# How much energy must two hydrogen atoms lose to stay together?

Two hydrogen atoms that meet in empty space cannot keep their bond. The forces between them conserve the pair's internal energy, meaning the kinetic energy of their relative motion plus the potential energy $V(r)$. This energy starts above zero, the value for atoms at rest and far apart, while a stable molecule needs a value below zero. Something else must carry the difference away.

The figure shows a Morse model of the attraction, for the electron-spin state that binds, with the levels of a non-rotating molecule. The black dashed line in panel (b) comes from a classical calculation in which a structureless third body, twice as heavy as one atom, hits the pair along its axis. Of 61 starting distances tried for the third body, the one shown left the pair most strongly bound.

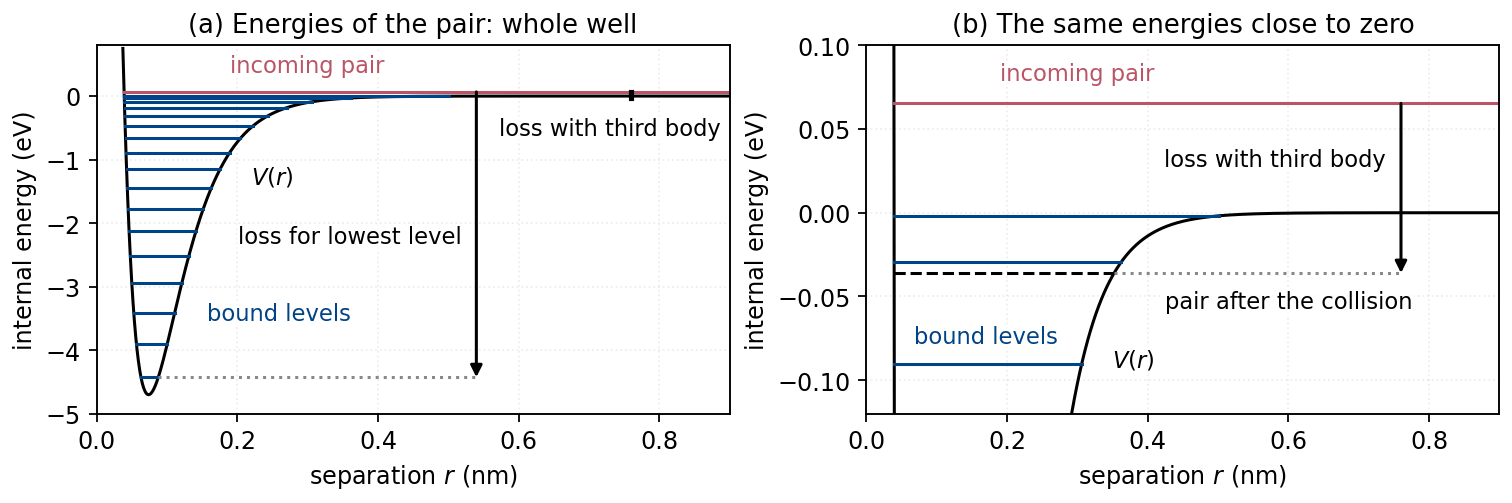

## Exercise

Take all energies from the figure.

1. The atoms are cooled until they approach each other almost at rest. For which bound levels does this cut the required energy loss by more than half? By what fraction does it cut the loss for the lowest level?

2. How much energy does the pair lose in the collision with the third body, and what share is this of the loss needed for the lowest level? Suppose a later collision removes the same amount again. Compare it with the gap between the second- and third-highest levels, and with the gap between the two lowest.

3. The surrounding gas is at 500 K, where $k_BT = 0.043$ eV. How many $k_BT$ would it take to break up the pair left by the collision? How many for a molecule in the lowest level?

## Solution

**1. Cooling the atoms.** Let $E$ be the energy of the incoming pair and $B$ the depth of a level below zero. The required loss is $E+B$. Cooling takes $E$ towards zero and leaves $B$, so the loss shrinks by the fraction

$$\frac{E}{E+B}.$$

This exceeds one half when $B<E$. The test can be made graphically in panel (b): reflect the red line through zero, to about $-0.065$ eV, and see which blue levels lie above the reflected line. There are two, the highest and the second-highest. The third, near $-0.09$ eV, lies below it, and cooling cuts its required loss by only $0.065/0.155\approx 0.42$.

For the lowest level, panel (a) gives $B\approx4.4$ eV and a total loss of about 4.5 eV. The reduction is

$$\frac{0.065}{4.5}\approx0.014,$$

or little more than one per cent. The approach speed matters greatly for reaching the rim of the well and hardly at all for reaching the bottom.

The model attracts too strongly between roughly 0.2 and 0.6 nm, where its highest levels have their outer ends. The count of two therefore belongs to the model, not to real hydrogen. The criterion $B<E$ holds for any well.

**2. One collision.** The arrow in panel (b) runs from about $+0.065$ to $-0.036$ eV, a loss of 0.10 eV. Compared with the long arrow in panel (a), this is

$$\frac{0.10}{4.5}\approx0.02.$$

Panel (a) shows the same loss to scale, as the short black mark at 0.76 nm.

Two per cent of the way down is nevertheless enough to cross zero, and crossing zero is what turns a passing pair into a bound one.

What the same loss could do next depends on the place in the well. The second- and third-highest levels are about 0.06 eV apart, so 0.10 eV more than covers that gap. The two lowest levels, near $-4.4$ and $-3.9$ eV, are about 0.5 eV apart, five times the loss. Energy portions that are ample for a vibrational step near the rim are too small for one near the bottom.

The dashed line itself coincides with no blue level because the collision was calculated classically, which allows any energy. It sets the size of the loss, not the quantum state of the product.

**3. Surviving in the gas.** The pair left by the collision lies 0.036 eV below zero:

$$\frac{0.036}{0.043}\approx0.8.$$

For the lowest level,

$$\frac{4.4}{0.043}\approx100.$$

The new molecule is held by less than one $k_BT$, so an ordinary thermal collision carries enough energy to undo the capture. In the lowest level it would be safe from that.

Its size also shows how loose it is. Follow the dashed line to the right until it meets $V(r)$, and compare that separation with the one at the bottom of the well in panel (a). The ratio is close to five.

**The scale that results.** The incoming energy, the loss in this collision and $k_BT$ all lie between 0.04 and 0.10 eV. Within about 0.1 eV of zero, each can decide whether the atoms are bound. Measured against the full depth of the lowest level, each amounts to only one or two per cent. Capture is settled at the rim, but nearly all of the bond energy still has to be removed afterwards.